\section*{Saturated composition under competitive co-dosing}

\subsection*{Problem}

Hf(NMe$_2$)$_4$ (species A) and Zr(NMe$_2$)$_4$ (species B), with Me = CH$_3$, are dosed together onto a flat, hydroxylated oxide. At $t=0$ every surface site is free. One site is one OH group, and one molecule of either species consumes one site:
\begin{equation}
\mathrm{OH(s)} + \mathrm{M(NMe_2)_4(g)} \rightarrow \mathrm{O{-}M(NMe_2)_3(s)} + \mathrm{HNMe_2(g)},
\qquad \mathrm{M = Hf, Zr}.
\end{equation}

\textbf{Premises of the model}
\begin{itemize}
\item Adsorption is irreversible. Adsorbed A and B do not exchange with the gas or with each other.
\item All sites are equivalent, and an adsorbed molecule blocks no site but its own.
\item The released amine does not adsorb.
\item A molecule of species $i$ that hits the surface reacts with probability $s_i\theta_0$, where $\theta_0$ is the free fraction of sites and $s_i$ is a constant.
\item Both vapours are ideal gases at the temperature $T$. Their partial pressures at the surface are set by the source and are not lowered by the reaction.
\end{itemize}

\textbf{Data}

\begin{tabular}{lll}
\hline
Quantity & A (Hf) & B (Zr) \\
\hline
molecular mass $m_i$ (given) & 354.8 amu & 267.5 amu \\
partial pressure $p_i$ (given) & 0.1 Pa & 0.05 Pa \\
reaction probability $s_i$ (assumed) & 0.01 & 0.02 \\
\hline
\end{tabular}

Gas temperature (given): $T=$ 500 K. Site density (assumed): $N=$ 3 nm$^{-2}$. Since $s_i$ and $N$ are assumed, the numerical results are those of the model.

\textbf{Find}
\begin{enumerate}
\item[(a)] the adsorption rates per free site, $a=k_Ap_A$ and $b=k_Bp_B$;
\item[(b)] the coverages $\theta_A(t)$ and $\theta_B(t)$, their ratio, and the saturated metal fraction $x=\theta_A/(\theta_A+\theta_B)$;
\item[(c)] the coverages at 0.1 s, 0.3 s and 1 s, and the time $t_f$ at which a fraction $f=$ 0.99 of the sites is consumed;
\item[(d)] the Zr pressure that gives a saturated Hf fraction $x^*=$ 0.5 at unchanged Hf pressure, and the new $t_f$;
\item[(e)] the ratio and $t_f$ when both pressures rise linearly from zero to the tabulated values during $t_r=$ 0.2 s and then stay constant;
\item[(f)] the saturated Hf fraction when the Zr pressure is switched on $\tau=$ 0.1 s after the Hf pressure, and the largest delay that shifts the fraction by at most $\delta=$ 0.01.
\end{enumerate}
Parts (c) and (f) use the tabulated pressures, switched on abruptly.

\subsection*{Solution}

\textbf{(a) Rates per free site.} Let $v$ be the velocity component towards the surface and $n_i=p_i/(k_BT)$ the number density; here $k_B$ next to $T$ is the Boltzmann constant, while $k_B$ next to $p_B$ is the rate constant of species B. The Maxwell distribution gives the impingement flux
\begin{equation}
\Phi_i=n_i\int_0^\infty v\,\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iv^2/(2k_BT)}\,dv
=\frac{p_i}{\sqrt{2\pi m_ik_BT}} .
\label{flux}
\end{equation}
Unit check: Pa/(kg\,J)$^{1/2}$ = (kg\,m$^{-1}$\,s$^{-2}$)/(kg\,m\,s$^{-1}$) = m$^{-2}$\,s$^{-1}$.

The number of molecules adsorbed per area and time is $s_i\theta_0\Phi_i$. Division by $N$ gives
\begin{equation}
\frac{d\theta_i}{dt}=k_ip_i\,\theta_0,
\qquad
k_i=\frac{s_i}{N\sqrt{2\pi m_ik_BT}} .
\label{rate}
\end{equation}
The fluxes are
\begin{equation}
\Phi_A=626\ \mathrm{nm^{-2}\,s^{-1}},
\qquad
\Phi_B=360\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
Hence
\begin{equation}
a=\frac{s_A\Phi_A}{N}
=\frac{0.01\times 626\ \mathrm{nm^{-2}\,s^{-1}}}{3\ \mathrm{nm^{-2}}}
=2.09\ \mathrm{s^{-1}},
\end{equation}
\begin{equation}
b=\frac{s_B\Phi_B}{N}
=\frac{0.02\times 360\ \mathrm{nm^{-2}\,s^{-1}}}{3\ \mathrm{nm^{-2}}}
=2.40\ \mathrm{s^{-1}} .
\end{equation}
Division by the pressures gives $k_A=$ 20.9 Pa$^{-1}$\,s$^{-1}$ and $k_B=$ 48.0 Pa$^{-1}$\,s$^{-1}$.

\textbf{(b) Coverages and composition.} Each site is free, holds A or holds B, so $\theta_0=1-\theta_A-\theta_B$. Adding the two rate equations gives
\begin{equation}
\frac{d\theta_0}{dt}=-(a+b)\theta_0,
\qquad \theta_0(0)=1
\quad\Rightarrow\quad
\theta_0=e^{-(a+b)t}.
\end{equation}
Integration of (\ref{rate}) from $\theta_A(0)=\theta_B(0)=0$ gives
\begin{equation}
\theta_A=\frac{a}{a+b}\left[1-e^{-(a+b)t}\right],
\qquad
\theta_B=\frac{b}{a+b}\left[1-e^{-(a+b)t}\right].
\label{cov}
\end{equation}
The bracket is common to both. For every $t>0$, and in the limit $t\to\infty$,
\begin{equation}
\frac{\theta_A}{\theta_B}=\frac{a}{b}=\frac{k_Ap_A}{k_Bp_B}
=\frac{s_Ap_A}{s_Bp_B}\sqrt{\frac{m_B}{m_A}} .
\label{ratio}
\end{equation}
$N$ cancels because both species compete for the same sites. $T$ cancels because both gases have the same temperature and the $s_i$ are held fixed.

At saturation $\theta_A+\theta_B=1$, so
\begin{equation}
x=\frac{a}{a+b}
=\frac{2.09\ \mathrm{s^{-1}}}{4.49\ \mathrm{s^{-1}}}
=0.465,
\qquad
\frac{\theta_A}{\theta_B}=0.868.
\end{equation}
The saturated surface holds $Nx=$ 1.39 Hf nm$^{-2}$ and $N(1-x)=$ 1.61 Zr nm$^{-2}$.

The gas composition differs from the surface composition: the Hf share of the precursor pressure is $p_A/(p_A+p_B)=$ 0.667. Equation (\ref{ratio}) shows that the two shares agree when $k_A=k_B$.

\textbf{(c) Approach to saturation.} Equation (\ref{cov}) gives

\begin{tabular}{llll}
\hline
$t$ / s & $\theta_A$ & $\theta_B$ & $\theta_A/\theta_B$ \\
\hline
0.1 & 0.168 & 0.194 & 0.868 \\
0.3 & 0.344 & 0.396 & 0.868 \\
1 & 0.460 & 0.529 & 0.868 \\
\hline
\end{tabular}

A dose cut short lowers the amount of metal and leaves its composition unchanged. Setting $\theta_A+\theta_B=f$ gives
\begin{equation}
t_f=\frac{1}{a+b}\ln\frac{1}{1-f}
=\frac{4.61}{4.49\ \mathrm{s^{-1}}}
=1.03\ \mathrm{s}.
\label{time}
\end{equation}

\textbf{(d) Pressure for a chosen composition.} Put $\theta_A/\theta_B=x^*/(1-x^*)$ into (\ref{ratio}) and solve for the Zr pressure:
\begin{equation}
p_B^*=p_A\,\frac{k_A}{k_B}\,\frac{1-x^*}{x^*} .
\end{equation}
With the constants from (a),
\begin{equation}
p_B^*=0.1\ \mathrm{Pa}\times
\frac{20.9\ \mathrm{Pa^{-1}\,s^{-1}}}{48.0\ \mathrm{Pa^{-1}\,s^{-1}}}
\times\frac{1-0.5}{0.5}
=0.0434\ \mathrm{Pa}.
\end{equation}
The total rate becomes $a+k_Bp_B^*=a/x^*$. Equation (\ref{time}) then gives
\begin{equation}
t_f^*=\frac{x^*}{a}\ln\frac{1}{1-f}=1.10\ \mathrm{s}.
\end{equation}

\textbf{(e) Common pressure rise.} Write both pressures as $p_i\,g(t)$ with the same factor $g$, and define $G(t)=\int_0^t g(t')\,dt'$. The rate equations become
\begin{equation}
\frac{d\theta_A}{dG}=a\,\theta_0,
\qquad
\frac{d\theta_B}{dG}=b\,\theta_0 .
\end{equation}
They are the equations of (b) with $G$ in place of $t$. The ratio therefore stays at $a/b=$ 0.868 once $G>0$. A constant pressure ratio suffices; constant pressures are not required.

For the linear rise, $g=t/t_r$ up to $t_r$ and $g=1$ afterwards, so
\begin{equation}
G(t)=\frac{t_r}{2}+(t-t_r)=t-\frac{t_r}{2}
\qquad (t\ge t_r).
\end{equation}
The fraction $f$ is reached when $G=t_f$. Since $t_f>t_r/2$, this happens after the rise has ended, at
\begin{equation}
t=t_f+\frac{t_r}{2}
=1.03\ \mathrm{s}+0.100\ \mathrm{s}
=1.13\ \mathrm{s}.
\end{equation}

\textbf{(f) Late Zr pulse.} Now the pressure ratio changes during the dose. For $0<t<\tau$ Hf adsorbs alone, which leaves the free fraction $e^{-a\tau}$. From $\tau$ on, these remaining sites are shared in the proportion $a:b$. At saturation
\begin{equation}
\theta_B=\frac{b}{a+b}\,e^{-a\tau},
\qquad
x_\tau=1-\theta_B=1-(1-x)\,e^{-a\tau}.
\label{late}
\end{equation}
With $a\tau=$ 2.09 s$^{-1}\times$ 0.1 s $=$ 0.209,
\begin{equation}
x_\tau=1-(1-0.465)\,e^{-0.209}=0.565.
\end{equation}
The delay raises the Hf fraction by 0.101. Longer co-dosing does not remove this shift, because adsorption is irreversible.

The shift $x_\tau-x=(1-x)(1-e^{-a\tau})$ grows with $\tau$. For $\delta<1-x$ the largest allowed delay follows from setting it equal to $\delta$:
\begin{equation}
\tau_{\max}=-\frac{1}{a}\ln\left(1-\frac{\delta}{1-x}\right)
=9.04\ \mathrm{ms}.
\end{equation}
If Hf is the late species instead, exchange $a$ with $b$ and $x$ with $1-x$. The Hf fraction then falls, and the limit is
\begin{equation}
\tau'_{\max}=-\frac{1}{b}\ln\left(1-\frac{\delta}{x}\right)
=9.06\ \mathrm{ms}.
\end{equation}
To first order in $\delta$ both limits equal
\begin{equation}
\tau_{\max}\simeq\tau'_{\max}\simeq\delta\,\frac{a+b}{ab}
=8.96\ \mathrm{ms}.
\end{equation}

The saturated Hf fraction climbs towards 1 as the Zr pulse is delayed and falls towards 0 as the Hf pulse is delayed, both curves starting from the simultaneous value $x=$ 0.465. The fraction is plotted against the delay of the late species, with the tabulated pressures switched on abruptly and with $T=$ 500 K, $N=$ 3 nm$^{-2}$, $s_A=$ 0.01 and $s_B=$ 0.02 held fixed.

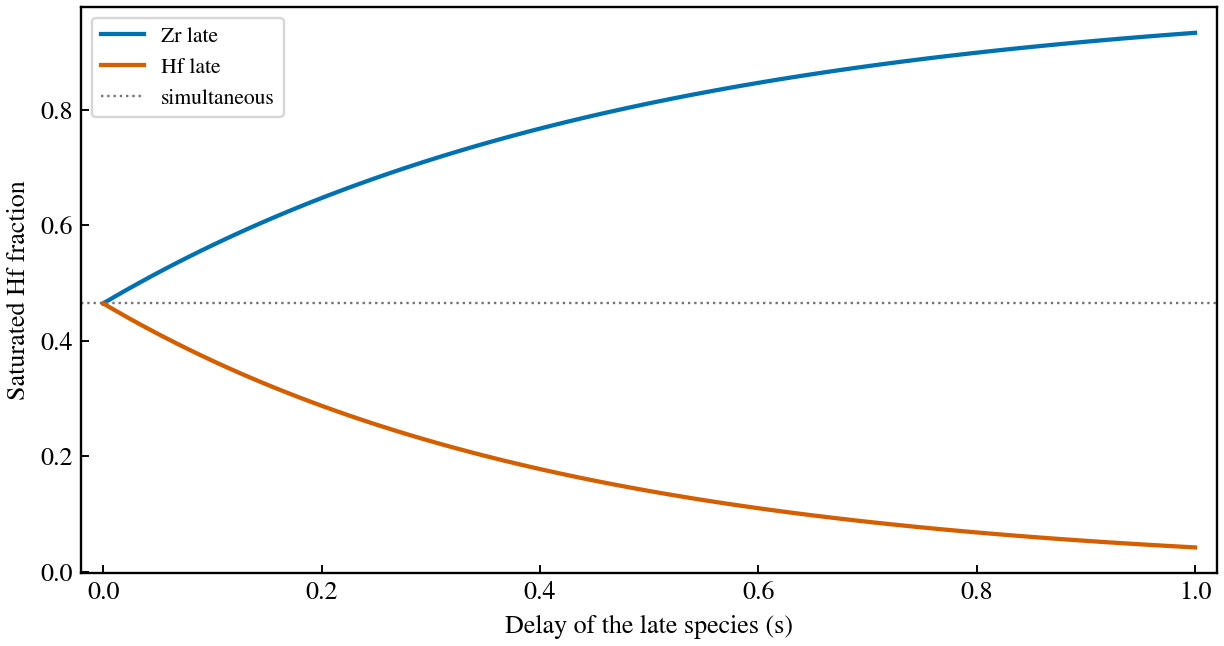

\subsection*{Answers}

\begin{tabular}{ll}
\hline
(a) & $a=$ 2.09 s$^{-1}$, $b=$ 2.40 s$^{-1}$ \\
(b) & $\theta_A/\theta_B=$ 0.868 at every $t>0$; $x=$ 0.465 \\
(c) & $t_f=$ 1.03 s; coverages in the table of part (c) \\
(d) & $p_B^*=$ 0.0434 Pa, $t_f^*=$ 1.10 s \\
(e) & ratio unchanged; fraction $f$ reached at 1.13 s \\
(f) & $x_\tau=$ 0.565; $\tau_{\max}=$ 9.04 ms for late Zr \\
\hline
\end{tabular}